# Appendix: Limits and scaling of the mean-field spinodal

## A.1 Model and dimensional analysis

Take $N$ variables $\sigma_i=\pm1$ with the energy

$$H=-\frac{kT_c}{2N}\Big(\sum_i\sigma_i\Big)^2-h\sum_i\sigma_i ,$$

where $k$ is Boltzmann's constant and the field $h$ is an energy. All pairs have the same coupling, so $H$ is a function of $m=N^{-1}\sum_i\sigma_i$. For an order–disorder ferroelectric, $\sigma_i$ is the orientation of a dipole of moment $p$. With $n$ dipoles per volume in an applied field $E$, the polarisation is $P=npm$ and $h=pE$. All interactions between dipoles are taken to be contained in $kT_c$.

The three energies $kT_c$, $kT$ and $h$ form two independent ratios. With $t=(T-T_c)/T_c$ and $0<T<T_c$, define

$$\theta=\frac{T}{T_c},\qquad \tau=1-\theta=|t|,\qquad b=-\frac{h}{kT_c}.$$

We follow the state with $m>0$, so $b>0$ opposes the order. For $N\gg1$, Stirling's formula gives the free energy to leading order in $N$ as $NkT_c\,\phi$ plus a term independent of $m$, with

$$\phi=-\tfrac12m^2+bm+\theta w(m),\qquad w=\tfrac12\left[(1+m)\ln(1+m)+(1-m)\ln(1-m)\right]. \tag{1}$$

A characteristic field is therefore $E_0=kT_c/p$ times a function of $\theta$ and, where size matters, of $N$. A barrier is $\Delta F=NkT_c\,\Delta\phi(\theta,b)$. The dipolar susceptibility in SI units is

$$\chi_e=\frac{1}{\varepsilon_0}\frac{\partial P}{\partial E}=\frac{np^2}{\varepsilon_0kT_c}\,\chi,\qquad \chi=-\frac{\partial m}{\partial b}=\frac1{\phi''},$$

where primes denote derivatives with respect to $m$.

## A.2 The spinodal and its temperature limits

Stationary points of (1) satisfy $b=m-\theta\operatorname{artanh}m$. The right side is concave on $0<m<1$ and has its maximum where $\phi''=\theta/(1-m^2)-1$ vanishes. This is the spinodal:

$$m_s=\sqrt\tau,\qquad b_s=\frac{|h_s|}{kT_c}=m_s-\theta\operatorname{artanh}m_s. \tag{2}$$

For $0<b<b_s$ there are two positive roots, a maximum of $\phi$ at $m_-<m_s$ and a minimum at $m_+>m_s$. The minimum is metastable because $\phi(-m_+)=\phi(m_+)-2bm_+$ is lower. The roots merge at $b_s$, which defines the intrinsic coercive field $E_s=E_0b_s$. At given $T_c$ and $p$ it is independent of $n$.

**Near $T_c$.** Inserting $\theta=1-m_s^2$ and the power series of $\operatorname{artanh}$ in (2) gives

$$b_s=\sum_{j=1}^\infty\frac{2\,\tau^{j+1/2}}{4j^2-1}=\frac23\tau^{3/2}\left(1+\frac{\tau}{5}+\frac{3\tau^2}{35}+\dots\right). \tag{3}$$

The leading term, $b_H=\tfrac23\tau^{3/2}$, corresponds to $|h_s|=\tfrac23kT_c|t|^{3/2}$.

**Low temperature.** Write $\operatorname{artanh}m_s=\ln[(1+m_s)/\sqrt\theta]$ and expand $m_s=1-\theta/2-\theta^2/8-\dots$ to obtain

$$b_s=b_L+\frac{\theta^2}{8}+O(\theta^3),\qquad b_L=1-\frac\theta2\left(1+\ln\frac4\theta\right). \tag{4}$$

Thus $E_s\to E_0$ as $T\to0$, with a slope $db_s/d\theta=-\operatorname{artanh}m_s$ that diverges logarithmically.

**Crossover.** All terms of (3) are positive, so $b_H$ lies below $b_s$ by a fraction that grows with $\tau$. The difference $b_s-b_L$ vanishes at $\theta=0$ and has the positive derivative $\ln[2/(1+m_s)]$, while $b_s$ decreases. Hence $b_L$ lies below $b_s$ by a fraction that grows with $\theta$. The two forms cross once, at $\theta=$ 0.483. The estimate $\max(b_H,b_L)$ has its largest relative error there, 12 %.

That both limiting forms bound the spinodal from below is seen by plotting $b_H$ and $b_L$ against $\theta$ together with the full result (2), which contains no other parameter. The form $b_L$ joins $b_s$ as $\theta\to0$ and $b_H$ joins it as $\theta\to1$, with the vertical line marking their crossing at $\theta=$ 0.483. Each fails at the opposite end, where $b_H$ tends to $2/3$ instead of 1 and $b_L$ becomes negative.

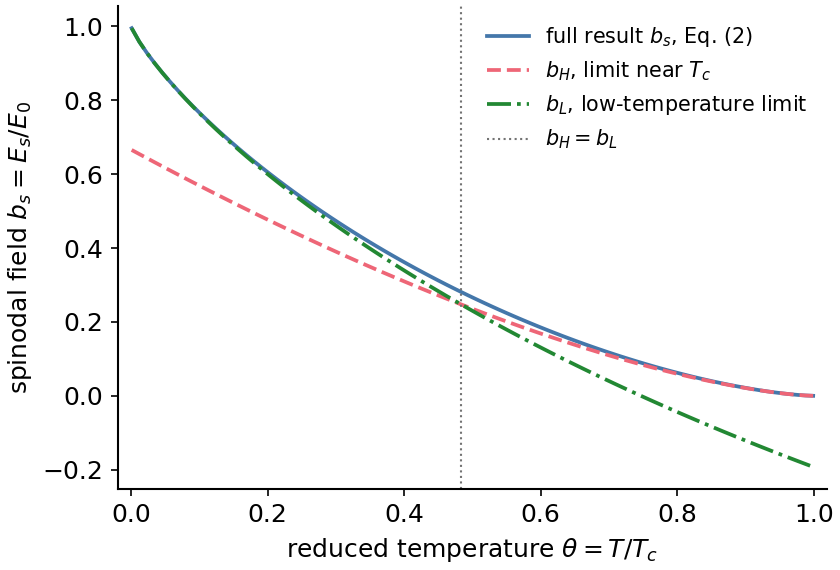

## A.3 Fields close to the spinodal

The barrier is $\Delta\phi=\phi(m_-)-\phi(m_+)$. Since both points are stationary,

$$\frac{\partial\Delta\phi}{\partial b}=m_--m_+,\qquad \frac{\partial\Delta\phi}{\partial\theta}=w(m_-)-w(m_+). \tag{5}$$

Put $\delta=b_s-b=(|h_s|-|h|)/kT_c$ and $x=m-m_s$. Taylor expansion gives

$$\phi'=-\delta+ax^2+cx^3+dx^4+\dots,$$

$$a=\frac{\sqrt\tau}{\theta},\qquad c=\frac{1+3\tau}{3\theta^2},\qquad d=\frac{\sqrt\tau\,(1+\tau)}{\theta^3}.$$

With $x_0=\sqrt{\delta/a}$, reversion of the series places the two roots at

$$x_\pm=\pm x_0-\frac{c}{2a}x_0^2\pm\left(\frac{5c^2}{8a^2}-\frac{d}{2a}\right)x_0^3+\dots$$

The curvature at the minimum is $\phi''=2ax_0(1+cx_0/a+\dots)$, so

$$\chi=\frac{\theta^{1/2}}{2\tau^{1/4}}\,\delta^{-1/2}\left[1-\sqrt{\frac{\delta}{\delta_*}}+O(\delta)\right],\qquad \delta_*=\frac{a^3}{c^2}=\frac{9\theta\tau^{3/2}}{(1+3\tau)^2}. \tag{6}$$

By (5), $\Delta\phi$ is the integral of $x_+-x_-$ over $\delta$, starting from zero at the spinodal. Even powers of $x_0$ cancel in this difference, leaving

$$\Delta\phi=\frac43\frac{\theta^{1/2}}{\tau^{1/4}}\,\delta^{3/2}\left[1+\kappa\delta+O(\delta^2)\right],\qquad \kappa=\frac{5-6\tau+9\tau^2}{120\,\theta\tau^{3/2}}. \tag{7}$$

At fixed temperature, therefore, $\chi\propto(|h_s|-|h|)^{-1/2}$ and $\Delta F\propto N(|h_s|-|h|)^{3/2}$. The first corrections are small for $\delta\ll\delta_*$ and $\kappa\delta\ll1$, respectively.

Near $T_c$, $\delta_*\simeq\tfrac{27}{2}b_s$ and $1/\kappa\simeq36\,b_s$, so both corrections depend on the fraction $\delta/b_s$. At low temperature, $\delta_*\simeq9\theta/16$ and $1/\kappa\simeq15\,\theta$. The window of the two power laws then shrinks to $|h_s|-|h|\ll kT$.

## A.4 Fields far from the spinodal

**Weak field.** Let $m_0>0$ solve $m_0=\tanh(m_0/\theta)$. To first order in $b$, the roots are $m_-=b/\tau$ and $m_+=m_0-\chi_0b$, with $\chi_0=(1-m_0^2)/(m_0^2-\tau)$. Integration of (5) gives

$$\Delta\phi=\Delta\phi_0-m_0b+\frac12\left(\frac1\tau+\chi_0\right)b^2+O(b^3), \tag{8}$$

where (1) fixes the zero-field barrier as

$$\Delta\phi_0=-\tfrac12m_0^2-\tfrac12\theta\ln(1-m_0^2).$$

Near $T_c$, $m_0^2=3\tau(1-4\tau/5+\dots)$. Integrating $d\Delta\phi_0/d\tau=w(m_0)=m_0^2/2+m_0^4/12+\dots$ yields

$$\Delta\phi_0=\tfrac34\tau^2\left(1-\tfrac15\tau+\dots\right).$$

As $\tau\to0$, the leading term of (7), continued to zero field, gives the fraction $\tfrac{16}{9}(2/3)^{3/2}=$ 0.968 of this barrier.

**Low temperature at fixed $b<1$.** Here $m_-\to b$ and $m_+\to1$. With $w(1)=\ln2$, equations (1) and (5) give

$$\Delta\phi=\tfrac12(1-b)^2-\theta\left[\ln2-w(b)\right]+O(\theta^2). \tag{9}$$

Since $\delta\to1-b$, the barrier exponent is 2 when $\theta\to0$ is taken first and 3/2 when $\delta\to0$ is taken first. The leading forms $\tfrac12\delta^2$ and $\tfrac43\theta^{1/2}\delta^{3/2}$ meet at $\delta=64\theta/9$, again a field distance of order $kT$.

## A.5 Dependence on size

Define a switching field $E_\Lambda=E_0b_\Lambda$ by $\Delta F=\Lambda kT$, where $\Lambda$ is an assumed threshold. By (5) the barrier decreases with $b$, so a positive solution exists for

$$N>N_c=\frac{\Lambda\theta}{\Delta\phi_0}.$$

Just above $N_c$, equation (8) gives $b_\Lambda\simeq(\Delta\phi_0/m_0)(1-N_c/N)$. For large $N$ at fixed temperature, inversion of (7) gives

$$b_\Lambda=b_s-\delta_1\left[1-\tfrac23\kappa\delta_1+O(\delta_1^2)\right],\qquad \delta_1=\left(\frac{3\Lambda}{4N}\right)^{2/3}\theta^{1/3}\tau^{1/6}. \tag{10}$$

The switching field approaches $E_s$ from below as $N^{-2/3}$. Near $T_c$, $N_c\simeq4\Lambda/(3\tau^2)$ and $\delta_1/b_s\simeq\tfrac32\left[9N_c/(16N)\right]^{2/3}$, so size and temperature combine into the variable $N\tau^2/\Lambda$. For $N\gg\Lambda$, the switching field reaches zero at $\tau\simeq\sqrt{4\Lambda/3N}$.

## A.6 Numbers for a model ferroelectric

Assume $T_c=$ 450 K, $n=$ 10²² cm$^{-3}$ and $p=e\ell$, with $e$ the elementary charge and an assumed length $\ell=$ 0.04 nm. The following results belong to this model. Its scales are $np=$ 0.0641 C/m² and $E_0=$ 9.69 MV/cm, and the crossover between (3) and (4) lies at 218 K.

| $T$ (K) | $m_s$ | $E_s$ (MV/cm) | $E_0\max(b_H,b_L)$ (MV/cm) | $\delta_*/b_s$ |
|---|---|---|---|---|
| 45 | 0.949 | 7.43 | 7.42 | 0.0732 |
| 150 | 0.816 | 4.21 | 4.06 | 0.418 |
| 300 | 0.577 | 1.34 | 1.24 | 2.09 |
| 440 | 0.149 | 0.0215 | 0.0214 | 11.5 |

At 300 K, a capacitor film of thickness 10 nm in a uniform field reaches the spinodal at 1.34 V. Its susceptibility $\chi_e$ rises from 4.86 at zero field to 101 at $\delta/b_s=$ 0.01. At that field the leading term of (6) gives 108, and the first correction brings it to 100.

At the same temperature, an assumed $\Lambda=$ 25 gives $N_c=$ 217. Equation (10) with its first correction gives the following switching fields.

| $N$ | Volume $N/n$ (nm³) | $E_\Lambda$ (MV/cm) | $E_\Lambda/E_s$ |
|---|---|---|---|
| 1000 | 100 | 0.848 | 0.632 |
| 10000 | 1000 | 1.23 | 0.920 |
| 1000000 | 1.00 × 10⁵ | 1.34 | 0.996 |